# Margin notes on the resistivity of randomly oriented uniaxial grains

A polycrystal of equiaxed, randomly oriented grains with principal conductivities $\sigma_a,\sigma_a,\sigma_c$ has the self-consistent conductivity

$$\sigma^*=\frac{\sigma_a+\sqrt{\sigma_a^2+8\sigma_a\sigma_c}}{4}.$$

The result rests on four premises, stated in the first note, and on the field inside a single anisotropic sphere.

### 1. Beside "consider a polycrystal"

**Premise 1: local, steady conduction.** The field is $\mathbf E=-\nabla\phi$, the current density obeys $\nabla\cdot\mathbf J=0$, and $\mathbf J=\boldsymbol\sigma\mathbf E$ at each point. A grain whose symmetry axis is the unit vector $\mathbf n$ has

$$\boldsymbol\sigma=\sigma_a(\mathbf 1-\mathbf n\mathbf n^{T})+\sigma_c\,\mathbf n\mathbf n^{T}. \tag{1}$$

Here $\mathbf n\mathbf n^T$ projects onto the axis and $\mathbf 1-\mathbf n\mathbf n^T$ onto the basal plane perpendicular to it. The conductivities $\sigma_a$ and $\sigma_c$ are positive and the same in all grains. The principal resistivities are $\rho_a=1/\sigma_a$ and $\rho_c=1/\sigma_c$.

**Premise 2: boundaries without resistance.** The grains fill space. The potential and the normal component of $\mathbf J$ are continuous across each boundary.

**Premise 3: no texture.** The structure is statistically isotropic, and $\mathbf n$, weighted by grain volume, is uniformly distributed over directions. The sample is large compared with a grain in every dimension, including the thickness if it is a film.

With angle brackets for volume averages, the effective conductivity is defined by

$$\langle\mathbf J\rangle=\sigma^*\langle\mathbf E\rangle,\qquad \rho^*=1/\sigma^*. \tag{2}$$

The relation is linear by premise 1, and its coefficient is a scalar because premise 3 singles out no direction.

**Premise 4: the effective-medium postulate.** Each equiaxed grain is represented by a sphere, and its surroundings by an unbounded, homogeneous, isotropic host of conductivity $\sigma_m$ with a uniform field $\mathbf E_0$ far away. Volume averages over the polycrystal are replaced by orientation averages of the fields inside the sphere. The host is then required to have the conductivity that these averages give: $\sigma_m=\sigma^*$.

Premise 4 is the approximation of the theory. The results below hold for the model defined by all four premises.

### 2. Beside "the field inside the sphere is uniform"

Inside an anisotropic grain the potential obeys $\nabla\cdot(\boldsymbol\sigma\nabla\phi)=0$, which differs from Laplace's equation, so the solution for an isotropic sphere has to be justified afresh.

Centre a sphere of radius $b$ at the origin and lay the coordinates $x_1,x_2,x_3$ along its principal axes, with $\sigma_1=\sigma_2=\sigma_a$ and $\sigma_3=\sigma_c$. By linearity each component $E_{0i}$ of the distant field can be treated separately. With $r$ the distance from the centre, and no sum over $i$, try

$$\phi_{\rm in}=-E_i\,x_i,\qquad \phi_{\rm out}=-E_{0i}\,x_i+A_i\,\frac{b^3x_i}{r^3}. \tag{3}$$

The inner potential gives a uniform field, hence a uniform current, whose divergence vanishes for any tensor $\boldsymbol\sigma$. The outer potential is the sum of a uniform field and a dipole of strength proportional to $A_i$. Both terms satisfy Laplace's equation in the isotropic host.

Continuity of the potential at $r=b$ gives

$$E_i=E_{0i}-A_i. \tag{4}$$

Because the inner field lies along a principal axis, the inner current is parallel to it, and its normal component at the surface is $\sigma_iE_i\,x_i/b$. Outside, the dipole term falls as $r^{-2}$ along a fixed direction, so the radial field at the surface is $(E_{0i}+2A_i)\,x_i/b$. The two sides share the angular factor $x_i/b$, and continuity of the normal current reduces to

$$\sigma_iE_i=\sigma_m(E_{0i}+2A_i). \tag{5}$$

Inserting $A_i=E_{0i}-E_i$ from (4) into (5) gives $(\sigma_i+2\sigma_m)E_i=3\sigma_mE_{0i}$. Therefore

$$E_i=f_iE_{0i},\qquad f_i=\frac{3\sigma_m}{\sigma_i+2\sigma_m},\qquad A_i=\frac{\sigma_i-\sigma_m}{\sigma_i+2\sigma_m}\,E_{0i}. \tag{6}$$

This solution is unique. The difference $\psi$ of two solutions meets the same interface conditions and vanishes at infinity. The divergence theorem then gives $\int\nabla\psi\cdot\boldsymbol\sigma\nabla\psi\,dV=0$ over sphere and host, and positive conductivities force $\nabla\psi=0$.

The radius has dropped out of (6), so the distribution of grain sizes does not enter. Superposing the three components gives the field in a grain of any orientation:

$$\mathbf E_{\rm in}=\left[f_a(\mathbf 1-\mathbf n\mathbf n^T)+f_c\,\mathbf n\mathbf n^T\right]\mathbf E_0. \tag{7}$$

### 3. Beside "average over orientations"

For uniformly distributed $\mathbf n$, the average $\langle n_in_j\rangle$ in laboratory axes vanishes when $i\ne j$, since reversing one coordinate changes its sign and leaves the distribution unchanged. The three diagonal averages are equal and sum to $|\mathbf n|^2=1$. Hence $\langle\mathbf n\mathbf n^T\rangle=\mathbf 1/3$, and the basal projector averages to $2/3$ of the unit tensor.

The current in a grain is the product of (1) and (7). The two projectors are orthogonal, so this product has the principal values $\sigma_af_a$ and $\sigma_cf_c$. Averaging gives

$$\langle\mathbf E\rangle=\frac{2f_a+f_c}{3}\,\mathbf E_0,\qquad \langle\mathbf J\rangle=\frac{2\sigma_af_a+\sigma_cf_c}{3}\,\mathbf E_0. \tag{8}$$

The product must be formed before the average is taken, because the conductivity and the field of a grain depend on the same $\mathbf n$.

### 4. Beside "impose self-consistency"

Three conditions suggest themselves: that the host reproduce the ratio of mean current to mean field, that the mean field in the grains equal the distant field, or that the dipoles average to zero. They are one condition.

To see this, write $(\sigma_i+2\sigma_m)E_i=3\sigma_mE_{0i}$ in vector form:

$$\mathbf J_{\rm in}+2\sigma_m\mathbf E_{\rm in}=3\sigma_m\mathbf E_0.$$

This holds for each orientation. Average it, subtract $3\sigma_m\langle\mathbf E\rangle$ from both sides, and use (4) with $\mathbf A=(A_1,A_2,A_3)$:

$$\langle\mathbf J\rangle-\sigma_m\langle\mathbf E\rangle=3\sigma_m\left(\mathbf E_0-\langle\mathbf E\rangle\right)=3\sigma_m\langle\mathbf A\rangle. \tag{9}$$

By (2), the left side vanishes when $\sigma_m=\sigma^*$. For a positive host conductivity the three expressions in (9) vanish together. With (8), the second gives the sum rule

$$2f_a+f_c=3, \tag{10}$$

and with (6), the third gives its equivalent

$$2\,\frac{\sigma_a-\sigma^*}{\sigma_a+2\sigma^*}+\frac{\sigma_c-\sigma^*}{\sigma_c+2\sigma^*}=0. \tag{11}$$

### 5. Beside "solving, one finds"

Multiply (11) by its two positive denominators. The resulting terms are

$$2(\sigma_a-\sigma^*)(\sigma_c+2\sigma^*)=2\sigma_a\sigma_c+4\sigma_a\sigma^*-2\sigma_c\sigma^*-4\sigma^{*2},$$

$$(\sigma_c-\sigma^*)(\sigma_a+2\sigma^*)=\sigma_a\sigma_c-\sigma_a\sigma^*+2\sigma_c\sigma^*-2\sigma^{*2}.$$

In their sum the terms in $\sigma_c\sigma^*$ cancel. Division by $-3$ leaves

$$P(\sigma^*)=0,\qquad P(s)=2s^2-\sigma_as-\sigma_a\sigma_c. \tag{12}$$

The product of the roots is $-\sigma_a\sigma_c/2$, which is negative, so one root is positive and the other negative. The host must have a positive conductivity, which selects

$$\boxed{\;\sigma^*=\frac{\sigma_a+\sqrt{\sigma_a^2+8\sigma_a\sigma_c}}{4}\;} \tag{13}$$

Define the anisotropy ratio $\kappa=\sigma_c/\sigma_a=\rho_a/\rho_c$ and the abbreviation $q=\sqrt{1+8\kappa}$. The reciprocal of (13) is then

$$\rho^*=\frac{4\rho_a}{1+q}=\frac{4\rho_a}{1+\sqrt{1+8\rho_a/\rho_c}}. \tag{14}$$

Isotropic grains have $q=3$, and (14) returns $\rho^*=\rho_a$. For $0<\kappa<1$ one has $1<q<3$, and therefore

$$\rho_a<\rho^*<2\rho_a. \tag{15}$$

Within the model, random orientation less than doubles the basal resistivity, however large $\rho_c$ is.

### 6. Beside "the result tends to one half"

As $\sigma_c\to0$, equation (13) gives $\sigma^*\to\sigma_a/2$, although two of the three principal directions still conduct. The sum rule explains the difference between $1/2$ and $2/3$.

By (6), an axis that stops conducting in a conducting host has $f_c\to3/2$. Equation (10) then leaves $f_a\to3/4$: the field concentrates along the blocked axis and is lowered in the basal plane. The mean current (8) becomes

$$\langle\mathbf J\rangle\to\frac23\cdot\frac34\,\sigma_a\mathbf E_0=\frac{\sigma_a}{2}\,\mathbf E_0.$$

The factor $2/3$ counts the conducting directions, and the factor $3/4$ is the reduced field that drives them.

The approach to this limit can be bounded. Put $\sigma^*/\sigma_a=1/2+\delta$, where $\delta>0$ by (13). Equation (12) becomes $\delta=\kappa-2\delta^2$. Thus $\delta<\kappa$, and substituting this back gives $\delta>\kappa-2\kappa^2$:

$$\frac12+\kappa-2\kappa^2<\frac{\sigma^*}{\sigma_a}<\frac12+\kappa. \tag{16}$$

The opposite limit, $\sigma_a\to0$ at fixed $\sigma_c$, behaves differently. If the host kept a nonzero conductivity, the two blocked directions would each have $f_a\to3/2$ and would exhaust the sum rule, leaving $f_c\to0$ in contradiction to (6). The conductivity must therefore vanish, and (13) shows that it does so as $\sigma^*\simeq\sqrt{\sigma_a\sigma_c/2}$.

### 7. Beside "neither conductivities nor resistivities may simply be averaged"

Imposing the same field on all grains averages the conductivity tensor. Imposing the same current density averages the resistivity tensor. By note 3 the two prescriptions give

$$\sigma_E=\frac{2\sigma_a+\sigma_c}{3},\qquad \sigma_J=\frac{3}{2\rho_a+\rho_c}=\frac{3\sigma_a\sigma_c}{\sigma_a+2\sigma_c}. \tag{17}$$

Both are contained in the sphere problem. For an arbitrary host, the ratio of mean current to mean field in (8) is

$$G(\sigma_m)=\frac{2\sigma_af_a+\sigma_cf_c}{2f_a+f_c}=\frac{3\sigma_a\sigma_c+2\sigma_m(2\sigma_a+\sigma_c)}{\sigma_a+2\sigma_c+6\sigma_m}.$$

It tends to $\sigma_E$ as $\sigma_m\to\infty$ and to $\sigma_J$ as $\sigma_m\to0$. The simple averages thus place each grain in a perfect conductor or in an insulator, whereas (13) solves $G(\sigma^*)=\sigma^*$.

Their order follows from inserting (17) into $P$:

$$P(\sigma_E)=\frac29(\sigma_a-\sigma_c)^2,\qquad P(\sigma_J)=-\frac{4\sigma_a\sigma_c(\sigma_a-\sigma_c)^2}{(\sigma_a+2\sigma_c)^2}.$$

For positive $s$, the polynomial is negative below its positive root and positive above it. Hence $\sigma_J<\sigma^*<\sigma_E$ whenever $\sigma_a\ne\sigma_c$. As $\sigma_c\to0$, the estimate $\sigma_J$ vanishes, because a uniform current has to cross the poorly conducting axis of the grains, while $\sigma_E$ tends to $2\sigma_a/3$, because a uniform field lacks the factor $3/4$.

### 8. Beside "the axial resistivity hardly matters"

The statement becomes quantitative on differentiating (14). At fixed $\rho_a$ one has $\partial q/\partial\ln\rho_c=-4\kappa/q$, and $8\kappa=q^2-1$, so

$$S=\frac{\partial\ln\rho^*}{\partial\ln\rho_c}=\frac{4\kappa}{q(1+q)}=\frac{q-1}{2q}. \tag{18}$$

To first order in $\kappa$, this sensitivity is $2\kappa$. Scaling both principal resistivities by a common factor scales $\rho^*$ by that factor, so the sensitivity to $\rho_a$ is $1-S$. For small $\kappa$ the polycrystal's resistivity is therefore governed by the basal value.

### 9. Beside "for example, an untextured PtCoO₂ film"

Represent the film by a model that obeys the four premises. Its grains are assumed to be uniaxial, with assumed resistivities $\rho_a$ = 2 µΩ cm and $\rho_c$ = 1000 µΩ cm. Its assumed thickness is $t$ = 500 nm, and the grains are taken to be small on that scale. The numbers that follow belong to this model and are not measured properties of PtCoO₂.

The anisotropy ratio is $\kappa$ = 0.00200, so $q$ = 1.0080, and (14) gives

**$\rho^*$ = 3.984 µΩ cm.**

This is 0.40 % below the ceiling $2\rho_a$ of (15). The field factors (6) are $f_a$ = 0.7515 and $f_c$ = 1.497, each within one percent of its limit in note 6. The sensitivity (18) is $S$ = 0.0040.

For comparison, align all axes with the film normal. A uniform in-plane field then drives the uniform current $\sigma_a\mathbf E$, which meets all boundary conditions, so the in-plane resistivity is $\rho_a$. The table lists each resistivity with the sheet resistance, defined as resistivity divided by $t$.

| Case | Resistivity (µΩ cm) | Sheet resistance (Ω per square) |
|---|---|---|
| Axes along the film normal | 2.00 | 0.0400 |
| Random, uniform field, $1/\sigma_E$ | 3.00 | 0.0599 |
| Random, self-consistent, $\rho^*$ | 3.98 | 0.0797 |
| Random, uniform current, $1/\sigma_J$ | 335 | 6.69 |

Averaging the resistivity tensor gives 84 times the self-consistent value. With an axial resistivity 500 times the basal one, the untextured model film has 1.99 times the sheet resistance of the aligned film.

The self-consistent resistivity $\rho^*$ levels off just below the ceiling $2\rho_a$ as $\rho_c$ grows at fixed $\rho_a$, while the uniform-field estimate $1/\sigma_E$ levels off at $3\rho_a/2$ and the uniform-current estimate $1/\sigma_J$ rises without bound. The curves show (14) and the reciprocals of (17), in units of $\rho_a$, against $\rho_c/\rho_a$ on logarithmic axes. All three meet for isotropic grains, and the model film, at $\rho_c/\rho_a$ = 500, lies far out on the plateau of $\rho^*$.

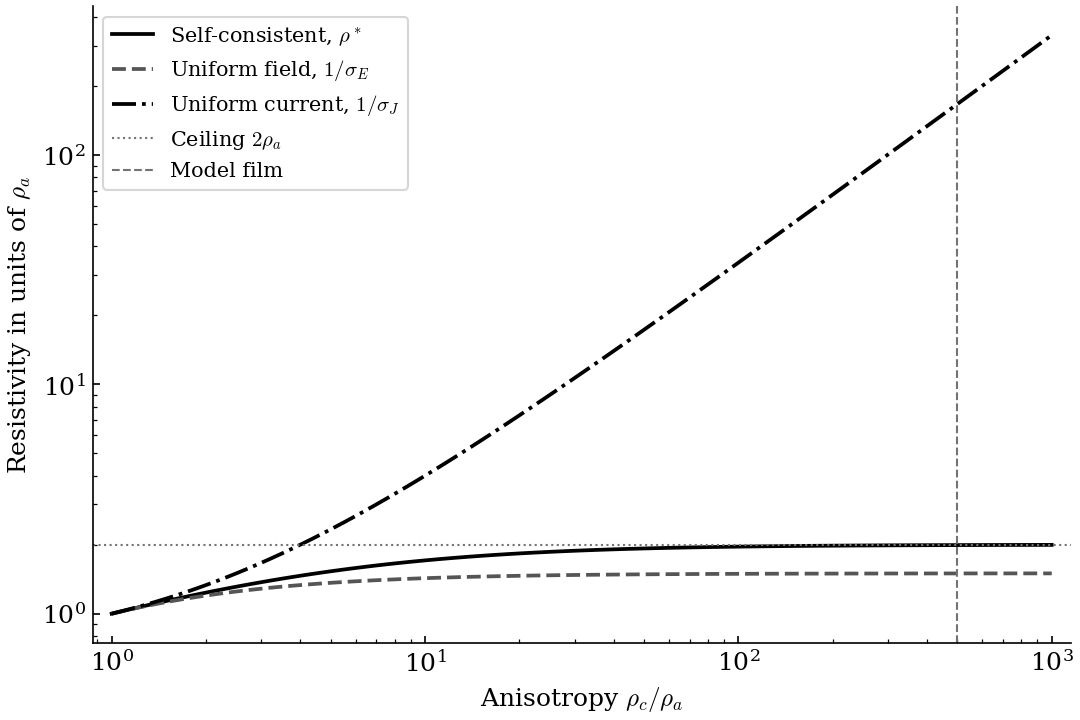

